# Hexagonal warping and out-of-plane spin from the radii of a contour

## 1. The data

The energy and two radii of one constant-energy contour determine both parameters of a warped Dirac cone, and with them the size of the spin component normal to the surface. We derive this for a model of a Bi₂Te₃ surface. Its premises are a single spin-1/2 doublet at zero wave vector, time-reversal symmetry and the point group $C_{3v}$.

The surface is the $xy$ plane, and the $y$ axis lies in a mirror plane. The wave vector is $(k_x,k_y)=k(\cos\theta,\sin\theta)$. Energies are measured from the Dirac point, where the two bands meet at $k=0$.

The readings below were made for this exercise, so whatever is inferred from them belongs to the model and not to the material. Each row gives an energy in the upper band, the contour radius $k_a$ at $\theta=0$ and the radius $k_b$ at $\theta=\pi/6$. The radii are rounded to 0.001 Å⁻¹.

| Contour | $E$ (meV) | $k_a$ (Å⁻¹) | $k_b$ (Å⁻¹) |
|---|---|---|---|
| A | 150 | 0.056 | 0.059 |
| B | 225 | 0.077 | 0.088 |
| C | 300 | 0.091 | 0.118 |

We take the nine readings to have independent errors of zero mean. The standard uncertainty is $u_E$ = 2 meV for each energy and $u_k$ = 0.0005 Å⁻¹ for each radius.

The task is to find the parameters of the Hamiltonian, the largest out-of-plane spin on each contour, and the energy above which the contour is no longer convex, each with its uncertainty. At every prompt, write down your answer before reading on.

## 2. What symmetry allows

Let the spin be $\hbar\boldsymbol\sigma/2$, with $\boldsymbol\sigma$ the Pauli matrices, and define $k_\pm=k_x\pm ik_y$ and $\sigma_\pm=\sigma_x\pm i\sigma_y$. The symmetries act as follows.

- Time reversal reverses both $\mathbf k$ and $\boldsymbol\sigma$.
- Rotation by $2\pi/3$ multiplies $k_\pm$ and $\sigma_\pm$ by $e^{\pm2\pi i/3}$ and leaves $\sigma_z$ unchanged.
- The mirror $x\to-x$ reverses $k_x$, $\sigma_y$ and $\sigma_z$, and leaves $k_y$ and $\sigma_x$ unchanged.

> **Predict.** What is the lowest power of $k$ that can multiply $\sigma_z$?

Time reversal requires odd powers of $\mathbf k$ in terms with a Pauli matrix, and even powers in terms without one. Through third order, the spin-dependent terms that survive the rotation are $k_+\sigma_-$, $k^2k_+\sigma_-$, $k_+^3\sigma_z$ and their Hermitian conjugates. The answer is therefore the third power.

The mirror selects among the Hermitian combinations. It keeps $k_x\sigma_y-k_y\sigma_x$ and removes $k_x\sigma_x+k_y\sigma_y$. It keeps $k^3\cos3\theta\,\sigma_z$, because $k^3\cos3\theta=k_x^3-3k_xk_y^2$ is odd in $k_x$, and it removes $k^3\sin3\theta\,\sigma_z$.

Symmetry also permits a spin-independent term in $k^2$ and a correction of relative order $k^2$ to the linear term. As a premise of the model we set these two to zero, together with all terms beyond third order. What remains is

$$H=v\,(k_x\sigma_y-k_y\sigma_x)+\frac{\lambda}{2}\,(k_+^3+k_-^3)\,\sigma_z . \tag{1}$$

Here $v$ is $\hbar$ times a velocity, in eV Å, and the warping parameter $\lambda$ is in eV Å³. We take $v>0$. Turning the axes by $\pi$ about $z$ reverses $\lambda$ and leaves $v$ unchanged, so we orient the $x$ axis to make $\lambda$ positive.

## 3. Energy and spin

> **Predict.** The rotation axis is threefold. Does the contour repeat after $2\pi/3$ or already after $\pi/3$? Does the spin do the same?

Write $H=\mathbf d\cdot\boldsymbol\sigma$ with $\mathbf d=(-vk\sin\theta,\;vk\cos\theta,\;\lambda k^3\cos3\theta)$. Different Pauli matrices anticommute, so $H^2=|\mathbf d|^2$ and

$$E=\pm\sqrt{v^2k^2+\lambda^2k^6\cos^23\theta}. \tag{2}$$

For $k\ne0$ the projector on the band of energy $E$ is $P=\tfrac12(1+H/E)$. Then $\langle\boldsymbol\sigma\rangle=\operatorname{tr}(P\boldsymbol\sigma)=\mathbf d/E$ is a unit vector, with normal component

$$\langle\sigma_z\rangle=\frac{\lambda k^3\cos3\theta}{E}. \tag{3}$$

Advancing $\theta$ by $\pi/3$ reverses $\cos3\theta$. The contour is thus sixfold, while $\langle\sigma_z\rangle$ is threefold and alternates in sign from one sector to the next. On the mirror lines, $\theta=\pi/6+n\pi/3$ with integer $n$, the cosine vanishes: the dispersion is linear and the spin lies in the plane.

From here on we take the upper band. Its energy grows with both $k$ and $\cos^23\theta$, so $k_a$ is the smallest radius of a contour and $k_b$ the largest.

## 4. When the contour turns concave

Define the scales

$$k^*=\sqrt{v/\lambda},\qquad E^*=vk^*=v\sqrt{v/\lambda}.$$

With $q=k/k^*$ and $\varepsilon=E/E^*$, equation (2) becomes

$$\varepsilon^2=q^2+q^6\cos^23\theta . \tag{4}$$

The shape of a contour depends on the single number $\varepsilon$.

> **Predict.** As the energy rises, where does the contour first bend inward: at $\theta=0$, at $\theta=\pi/6$, or in between?

Put $\rho=\ln q$, and let primes denote derivatives with respect to $\theta$ along the contour. The curvature of a polar curve is

$$\kappa=\frac{K}{q\,(1+\rho'^2)^{3/2}},\qquad K=1+\rho'^2-\rho'',$$

and the curve is convex where $K>0$. Abbreviate $s=q^4$, $t=s\cos^23\theta$ and $D=1+3t$. Differentiating (4) once and then again at fixed $\varepsilon$ gives

$$\rho'=\frac{3s\sin6\theta}{2D},\qquad \rho''=\Big(6+\frac4D\Big)\rho'^2+\frac{9s\cos6\theta}{D}. \tag{5}$$

Since $\rho'^2=9t(s-t)/D^2$ and $s\cos6\theta=2t-s$, these combine to

$$D^3K=(1-6t)\,D^2+9\,(s-t)\,(1-3t-6t^2). \tag{6}$$

For $t<1/6$ the first term is positive. The second is not negative, because $s\ge t$ and its last factor exceeds $1/3$. Equation (4) reads $\varepsilon^2=q^2(1+t)$, so $t$ is largest where $q$ is smallest. That is at $\theta=0$, where $t=s=q_a^4$ with $q_a=k_a/k^*$.

The whole contour is therefore convex while $q_a^4<1/6$. At $\theta=0$ the second term of (6) vanishes, so $K$ turns negative there, and in the five equivalent directions, as soon as $q_a^4>1/6$. Inserting $q_a^4=1/6$ in (4) gives $\varepsilon^2=7/6^{3/2}$. The contour has concave parts above

$$E_c=\frac{\sqrt7}{6^{3/4}}\,E^* , \tag{7}$$

where the numerical factor is 0.690.

## 5. Inverting the data

Let $S$ be the value of $\langle\sigma_z\rangle$ at $\theta=0$, and let $r=k_a/k_b$.

> **Predict.** Suppose the energy of a contour had not been recorded. Which of $v$, $\lambda$ and $S$ could you still find?

Along the mirror line, (2) gives $E=vk_b$. At any angle, (2) and (3) then give

$$\langle\sigma_z\rangle^2=1-\frac{v^2k^2}{E^2}=1-\frac{k^2}{k_b^2}.$$

This is largest at the smallest radius, so $S$ is the maximum on the contour. Equation (3) at $\theta=0$ reads $S=\lambda k_a^3/E$, and the inversion is complete:

$$v=\frac{E}{k_b},\qquad S=\sqrt{1-r^2},\qquad \lambda=\frac{ES}{k_a^3},\qquad E^*=\frac{E\,r^{3/2}}{S^{1/2}}. \tag{8}$$

For $0<r<1$ there is one solution with positive $v$ and $\lambda$. Both parameters need the energy, whereas $S$ follows from the ratio of the radii. Because (2) contains $\lambda^2$, the radii cannot tell which three of the six sectors have their spin pointing up.

The same ratio decides convexity. From (8), $q_a^4=\lambda^2k_a^4/v^2=S^2/r^2$, so

$$E>E_c\quad\Longleftrightarrow\quad r<\sqrt{6/7}\quad\Longleftrightarrow\quad S>1/\sqrt7 . \tag{9}$$

The threshold values are $r_c$ = 0.926 and $S_c$ = 0.378.

## 6. How the errors carry through

> **Predict.** Every radius has the same absolute uncertainty. Which contour gives the best value of $\lambda$, and with what power of $E$ does the relative error grow at low energy?

We work to first order in the errors. Differentiating $\ln S=\tfrac12\ln(1-r^2)$ gives $\delta\ln S=-g\,\delta\ln r$, with the amplification factor

$$g=\frac{r^2}{1-r^2}=\frac1{q_a^4}.$$

The expansion presupposes that the relative errors of the readings, and also $g\,|\delta\ln r|$, are small compared with one. The logarithms of (8) then give

$$\begin{aligned}
\delta\ln v&=\delta\ln E-\delta\ln k_b,\\
\delta\ln\lambda&=\delta\ln E-(3+g)\,\delta\ln k_a+g\,\delta\ln k_b,\\
\delta\ln S&=-g\,(\delta\ln k_a-\delta\ln k_b),\\
\delta\ln E^*&=\delta\ln E+\tfrac12(3+g)\,(\delta\ln k_a-\delta\ln k_b).
\end{aligned} \tag{10}$$

Write $u(X)$ for the standard uncertainty of a quantity $X$, and put $e_E=u_E/E$, $e_a=u_k/k_a$ and $e_b=u_k/k_b$. The variances of independent errors add, and $E_c$ is a fixed multiple of $E^*$, so

$$\begin{aligned}
{[u(v)/v]}^2&=e_E^2+e_b^2,\\
{[u(\lambda)/\lambda]}^2&=e_E^2+(3+g)^2e_a^2+g^2e_b^2,\\
{[u(S)/S]}^2&=g^2\,(e_a^2+e_b^2),\\
{[u(E_c)/E_c]}^2&=e_E^2+\tfrac14(3+g)^2\,(e_a^2+e_b^2).
\end{aligned} \tag{11}$$

For $\varepsilon\ll1$ both radii approach $k^*\varepsilon$, and $g$ approaches $\varepsilon^{-4}$. Within the first-order expansion, the radii then contribute

$$\frac{u(\lambda)}{\lambda}\simeq\sqrt2\,\frac{u_k}{k^*}\Big(\frac{E^*}{E}\Big)^5 .$$

Four powers come from the amplification factor and one from the shrinking radius. In this limit, halving the energy multiplies the uncertainty of $\lambda$ by $2^5$.

> **Predict.** Since $E^*=v^{3/2}\lambda^{-1/2}$, may you obtain its uncertainty by treating $v$ and $\lambda$ as independent?

You may not, because both contain the readings $E$ and $k_b$. By (10), the covariance of $\ln v$ and $\ln\lambda$ is $e_E^2-g\,e_b^2$. The relative variance of $E^*$ is

$$\tfrac94\,[u(v)/v]^2+\tfrac14\,[u(\lambda)/\lambda]^2-\tfrac32\,(e_E^2-g\,e_b^2),$$

which, with its covariance term, reproduces the last line of (11).

## 7. The inferred parameters

> **Predict.** Form $r$ for each row of the data. Which contours have concave parts?

Equations (7), (8) and (11) give the following values.

| Quantity | A | B | C |
|---|---|---|---|
| $r$ | 0.949 | 0.875 | 0.771 |
| $g$ | 9.09 | 3.27 | 1.47 |
| $v$ (eV Å) | 2.54 ± 0.04 | 2.56 ± 0.03 | 2.54 ± 0.02 |
| $\lambda$ (eV Å³) | 269 ± 36 | 239 ± 11 | 253 ± 7 |
| $S$ | 0.315 ± 0.035 | 0.484 ± 0.014 | 0.637 ± 0.006 |
| $E_c$ (meV) | 171 ± 13 | 183 ± 5 | 176 ± 3 |

The uncertainty of the ratio is $u(r)=r\sqrt{e_a^2+e_b^2}$. Contour A lies on the convex side of criterion (9), by 2.0 times $u(r)$. Contours B and C lie on the concave side, by 6.7 and 29 times their $u(r)$.

The relative uncertainty of $\lambda$ falls from 13% on A to 2.6% on C. We adopt the values from C, the most precise of the three, and keep A and B as a check, since (1) requires the same $v$ and $\lambda$ at every energy. Divide each difference from C by the square root of the sum of the two variances. The largest of the four quotients has magnitude 1.2, so A and B each agree with C within two standard uncertainties.

The energy $E$ is varied in the plot, which compares the readings with the two radii given by (2) for the adopted $v$ = 2.54 eV Å and $\lambda$ = 253 eV Å³. The curves pass through the readings of C by construction, and they also run close to those of A and B, which lie on either side of $E_c$ = 176 meV. The radius $k_b$ grows linearly while $k_a$ falls increasingly below it; at low energy the two nearly coincide, which is why a low contour determines $\lambda$ poorly.

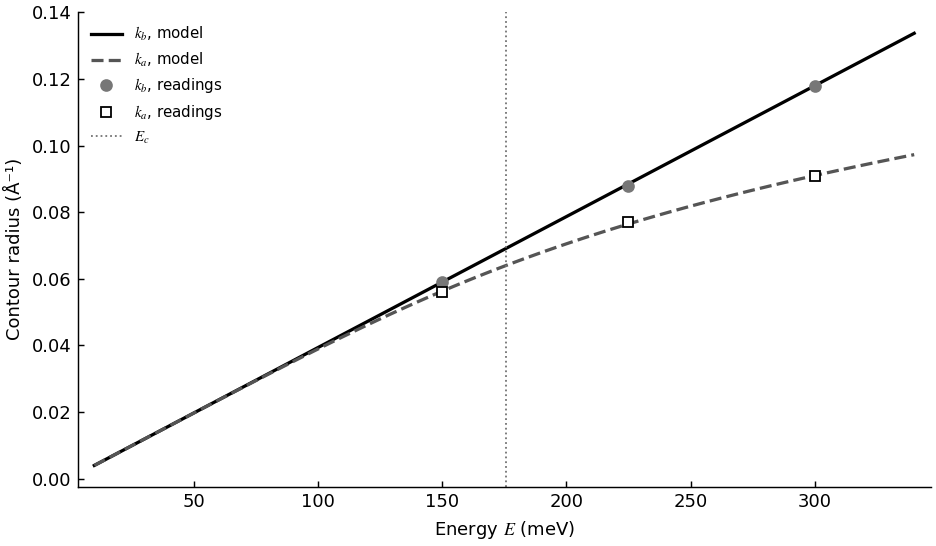

On contour C the reading $k_a$ supplies 88% of the variance of $\lambda$, which makes it the reading to improve first. The energy scale is $E^*$ = 255 ± 4 meV. At $\theta=0$ the spin is tilted out of the plane by $\arcsin S$ = 39.5°, with an uncertainty of $u(S)/r$, or 0.5°.

## 8. An error in the angle

> **Predict.** Suppose both radii were read at angles too large by a small amount $\varphi$. Does the error in $\lambda$ change sign with $\varphi$?

By (5), $\rho'$ vanishes in both directions, so the leading change of each $\ln k$ is $\tfrac12\rho''\varphi^2$, with $\varphi$ in radians. At $\theta=0$ we have $s=t=1/g$. At $\theta=\pi/6$ we have $t=0$ and $s=1/(gr^4)$. Hence

$$\delta\ln k_a=\frac{9\varphi^2}{2(3+g)},\qquad \delta\ln k_b=-\frac{9\varphi^2}{2gr^4}.$$

Inserting these in (10) gives, to second order in $\varphi$,

$$\delta\ln\lambda=-\frac92\Big(1+\frac1{r^4}\Big)\varphi^2 . \tag{12}$$

A small misalignment of either sign lowers the inferred $\lambda$, so averaging over random misalignments does not remove it. On contour C, a misalignment of 1° lowers $\lambda$ by 0.52%, which is less than the uncertainty from the readings.

## 9. Comparison with the generating values

The radii in Section 1 were obtained by solving (2) with the assumed model parameters $v$ = 2.55 eV Å and $\lambda$ = 250 eV Å³, and then rounding. These parameters give $E^*$ = 258 meV, $E_c$ = 178 meV and, at the energy of contour C, $S$ = 0.632. The values inferred from contour C recover each of these five numbers within one standard uncertainty.